# Appendix: The non-rotating premise in the anharmonicity constant

## Result and conventions

All energies are divided by $hc$ and stand as wavenumbers. The displacement is $\xi=(r-r_e)/r_e$, the rotational constant is $B_e=\hbar^2/(2\mu r_e^2hc)$ with reduced mass $\mu$, and $n=v+\tfrac12$. The potential is

$$V=a_0\xi^2(1+a_1\xi+a_2\xi^2+a_3\xi^3+\dots),\qquad a_0=\frac{\omega_e^2}{4B_e}.$$

The anharmonicity constant is defined as minus the coefficient of $n^2$ in the vibrational energy. In second-order perturbation theory it is

$$\omega_ex_e=\frac{3B_e}{2}\left(\frac{5a_1^2}{4}-a_2\right)=\frac{5\phi_3^2}{48\,\omega_e}-\frac{\phi_4}{16}.\tag{1}$$

Here $V=\omega_eq^2/2+\phi_3q^3/6+\phi_4q^4/24+\dots$ with $q=\xi/s$ and $s^2=2B_e/\omega_e$. Comparing powers of $q$ gives $\phi_3=3\omega_ea_1s$ and $\phi_4=12\,\omega_ea_2s^2$, so the two forms in (1) agree.

The assumption examined here is that the molecule does not rotate, $J=0$. Dropping it makes the anharmonicity constant depend on $K=J(J+1)$. The molecule is treated as a $^1\Sigma$ state in the Born–Oppenheimer approximation, without coupling to other electronic states.

## Where the assumption enters

For the reduced radial wave function the Hamiltonian is

$$H=-B_e\frac{d^2}{d\xi^2}+V(\xi)+\frac{B_eK}{(1+\xi)^2}.\tag{2}$$

With $K=0$ the last term is absent, the minimum lies at $\xi=0$, and in the coordinate $q$

$$H=\frac{\omega_e}{2}(p^2+q^2)+\frac{\phi_3}{6}q^3+\frac{\phi_4}{24}q^4+\dots,\qquad p=-i\frac{d}{dq}.$$

The quartic term contributes in first order, through $\langle v|q^4|v\rangle=\tfrac32n^2+\tfrac38$. The cubic term has no diagonal element and contributes in second order. Its squared matrix elements are $(v+1)(v+2)(v+3)/8$ for $v\to v+3$ and $9(v+1)^3/8$ for $v\to v+1$. The downward ones are $v(v-1)(v-2)/8$ and $9v^3/8$. With the energy denominators $\mp3\omega_e$ and $\mp\omega_e$, upper signs for upward steps, the sum is

$$\frac{1}{\omega_e}\left[\frac{v(v-1)(v-2)}{24}+\frac{9v^3}{8}-\frac{9(v+1)^3}{8}-\frac{(v+1)(v+2)(v+3)}{24}\right]=-\frac{1}{\omega_e}\left(\frac{15}{4}n^2+\frac{7}{16}\right).$$

Multiplying by $(\phi_3/6)^2$ and adding the quartic part, $\phi_4n^2/16$ plus a constant, gives (1).

The non-rotating premise therefore enters before any perturbation sum is evaluated: it fixes the point at which the force constants are taken, and it identifies them with derivatives of $V$ alone. For $K\neq0$ the same oscillator calculation applies, but to the derivatives of the full effective potential at its displaced minimum.

## The formula for a displaced minimum

Dividing (2) by $2a_0=\omega_e^2/(2B_e)$ gives

$$\frac{H}{2a_0}=-\frac{s^4}{2}\frac{d^2}{d\xi^2}+u(\xi),$$

$$u(\xi)=\frac{\xi^2}{2}(1+a_1\xi+a_2\xi^2+a_3\xi^3+\dots)+\frac{\lambda}{(1+\xi)^2},\qquad \lambda=\frac{2B_e^2K}{\omega_e^2}.\tag{3}$$

Let $\xi_0$ be the minimum of $u$ near zero and $u_k$ the $k$th derivative there. The substitution $\xi-\xi_0=s\,u_2^{-1/4}y$ turns the quadratic part into a harmonic oscillator of wavenumber $\omega_e\sqrt{u_2}$. The cubic and quartic force constants in $y$ are $2a_0s^3u_3u_2^{-3/4}$ and $2a_0s^4u_4/u_2$. Inserting these in the second form of (1), and using $2a_0s^2=\omega_e$ and $2a_0s^4=2B_e$, gives

$$X_J=\frac{B_e}{8}\left[\frac53\left(\frac{u_3}{u_2}\right)^2-\frac{u_4}{u_2}\right].\tag{4}$$

$X_J$ is minus the coefficient of $n^2$ at the given $J$. At $K=0$ the derivatives are $u_2=1$, $u_3=3a_1$ and $u_4=12a_2$, and (4) returns (1).

Equation (4) is the leading term in $B_e/\omega_e$ at fixed $\lambda$. Relative to the harmonic part, the term in $y^k$ carries the factor $s^{k-2}$. Reversing the sign of $y$ is equivalent to reversing the sign of $s$ and leaves the eigenvalues unchanged, so the perturbation series for them runs in powers of $s^2$. The first anharmonic power gives (4), and the later ones carry further factors of $s^2=2B_e/\omega_e$.

## First correction in $J(J+1)$

To first order in $\lambda$ the condition $u'(\xi_0)=0$ reads $\xi_0-2\lambda=0$. The bond lengthens by the fraction $\xi_0=2\lambda$. The derivatives at this point combine the displacement with the direct contribution of the centrifugal term:

$$u_2=1+(6+6a_1)\lambda,$$
$$u_3=3a_1+(24a_2-24)\lambda,$$
$$u_4=12a_2+(120a_3+120)\lambda.$$

The coefficient $a_3$ appears because the fourth derivative of $V$ changes along the displacement. The coefficient $a_4$ enters $u_4$ through $180\,a_4\xi_0^2$, which is of second order in $\lambda$.

The two ratios in (4) become

$$\frac{u_3}{u_2}=3a_1+\lambda\,(24a_2-24-18a_1-18a_1^2),$$
$$\frac{u_4}{u_2}=12a_2+\lambda\,(120a_3+120-72a_2-72a_1a_2).$$

Squaring the first, keeping terms linear in $\lambda$ and inserting both in (4) yields

$$X_J=\omega_ex_e-\gamma_eJ(J+1),\tag{5}$$

$$\gamma_e=\frac{6B_e^3}{\omega_e^2}\,S,\qquad S=5+10a_1-3a_2+5a_3-13a_1a_2+\frac{15}{2}(a_1^2+a_1^3).\tag{6}$$

This is the first correction when the non-rotating premise is dropped. Its sign is that of $-S$. Knowing $\omega_ex_e$, or even $a_1$ and $a_2$ separately, does not determine it, because $a_3$ enters independently.

The energy contains the term $+\gamma_en^2J(J+1)$. Read at fixed $v$, the same term is a contribution $\gamma_e(v+\tfrac12)^2$ to the effective rotational constant. The dependence of the anharmonicity on rotation and the curvature of the rotational constant in $v$ are thus one coefficient.

## A check by diagonalisation

Equation (6) can be compared with eigenvalues of (2) in a basis of 24 harmonic-oscillator states. The test uses the force constants $a_1$, $a_2$ and $a_3$ assumed in the next section, a small ratio $B_e/\omega_e=$ 5.00 × 10⁻⁵, and $K$ as a real parameter with the two values $\pm$20000. The centrifugal term is expanded through $\xi^5$.

Let $D_0=E_2-2E_1+E_0$ and $D_1=E_3-2E_2+E_1$ at fixed $K$. A term $c_2n^2+c_3n^3$ contributes $2c_2+9c_3$ to $D_0$ and $2c_2+15c_3$ to $D_1$. Hence

$$X=-\frac{5D_0-3D_1}{4}$$

removes the cubic term. Half the difference of $X$ at negative and positive $K$, divided by $|K|$, gives $\gamma_e/\omega_e=$ 3.312 × 10⁻¹², while (6) gives 3.311 × 10⁻¹².

## Size for a model of ground-state HF

The model uses the masses 1.00783 amu for H and 18.9984 amu for F. Its other parameters are assumed: $r_e=$ 0.92 Å, $\omega_e=$ 4100 cm$^{-1}$, $a_1=$ −2.25, $a_2=$ 3.5 and $a_3=$ −4.5, with all higher coefficients set to zero. The results below belong to this model of the electronic ground state.

The mass and bond length give $B_e=$ 20.81 cm$^{-1}$. Equation (1) then gives $\omega_ex_e=$ 88.28 cm$^{-1}$, and (6) gives $S=$ 4.41 and $\gamma_e=$ 0.0142 cm$^{-1}$. Since $S$ is positive, the correction linear in $J(J+1)$ lowers the anharmonicity constant in this model.

The table compares the linear correction from (5) with the shift from (4) when the minimum of $u$ is found numerically and nothing is linearised in $\lambda$.

| $J$ | $-\gamma_eJ(J+1)$ / cm$^{-1}$ | Linear correction relative to $\omega_ex_e$ / % | $X_J-\omega_ex_e$ from (4) / cm$^{-1}$ |
|---:|---:|---:|---:|
| 1 | −0.0284 | −0.0322 | −0.0283 |
| 5 | −0.426 | −0.483 | −0.402 |
| 10 | −1.56 | −1.77 | −1.22 |

At $J=10$ the two shifts differ by 22 % of the linear one. This difference starts at order $K^2$, where $a_4$ also enters, so its value depends on the choice $a_4=0$.

The anharmonicity constant $X_J$ is plotted against $J(J+1)$ up to $J=10$, from (4) with the numerical minimum and from the linear formula (5), for the HF model with $r_e=$ 0.92 Å, $\omega_e=$ 4100 cm$^{-1}$, $a_1=$ −2.25, $a_2=$ 3.5, $a_3=$ −4.5 and all higher coefficients zero. Both curves start at the non-rotating value $\omega_ex_e$ and fall together at first. With increasing $J(J+1)$ the curve from (4) bends away above the straight line, so the linear formula overestimates the lowering.

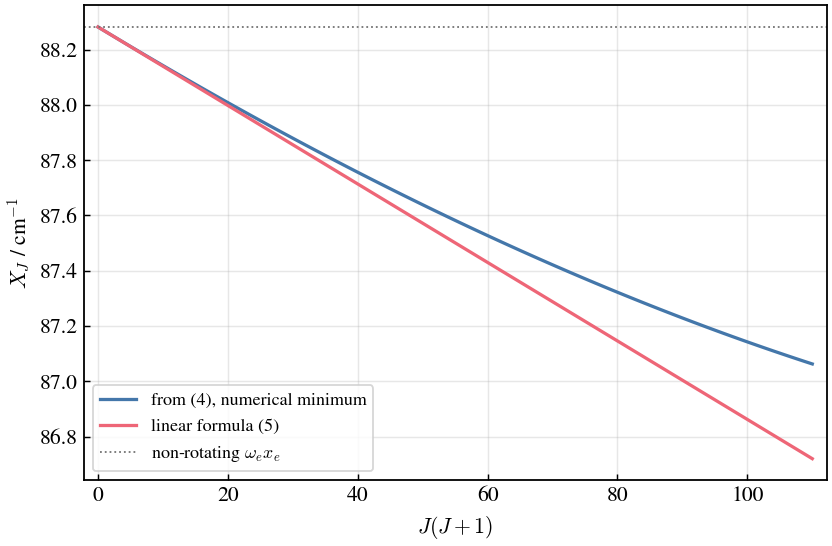

The size of $\gamma_e$ reflects a cancellation. The positive terms in $S$ add up to 145, and the negative terms to −141. With $a_1$ and $a_2$ held fixed, $S$ vanishes at $a_3=$ −5.38; below that value the correction changes sign, while (1) stays the same. The sign found here therefore rests on the assumed $a_3$.

The mass dependence follows from $B_e\propto\mu^{-1}$ and $\omega_e\propto\mu^{-1/2}$ for a potential that does not depend on the nuclear masses. The anharmonicity constant scales as $\mu^{-1}$ and $\gamma_e$ as $\mu^{-2}$. Replacing H by deuterium, of mass 2.0141 amu, multiplies $\gamma_e$ by 0.276. At the same $J$, the relative correction $\gamma_eJ(J+1)/\omega_ex_e$ is multiplied by 0.526.

## Recovering the non-rotating constant

Suppose that $X_J$ has been obtained from vibrational levels at two fixed rotational quantum numbers, with $K_a\neq K_b$. Eliminating $\gamma_e$ from (5) gives

$$\omega_ex_e=\frac{K_bX_a-K_aX_b}{K_b-K_a}.\tag{7}$$

This value can be compared with the cubic and quartic force constants through (1). Its premises are the leading order in $B_e/\omega_e$ and the first order in $J(J+1)$. Identifying a single $X_J$ with $\omega_ex_e$ instead leaves the error $-\gamma_eJ(J+1)$, whose size for the model is given in the table.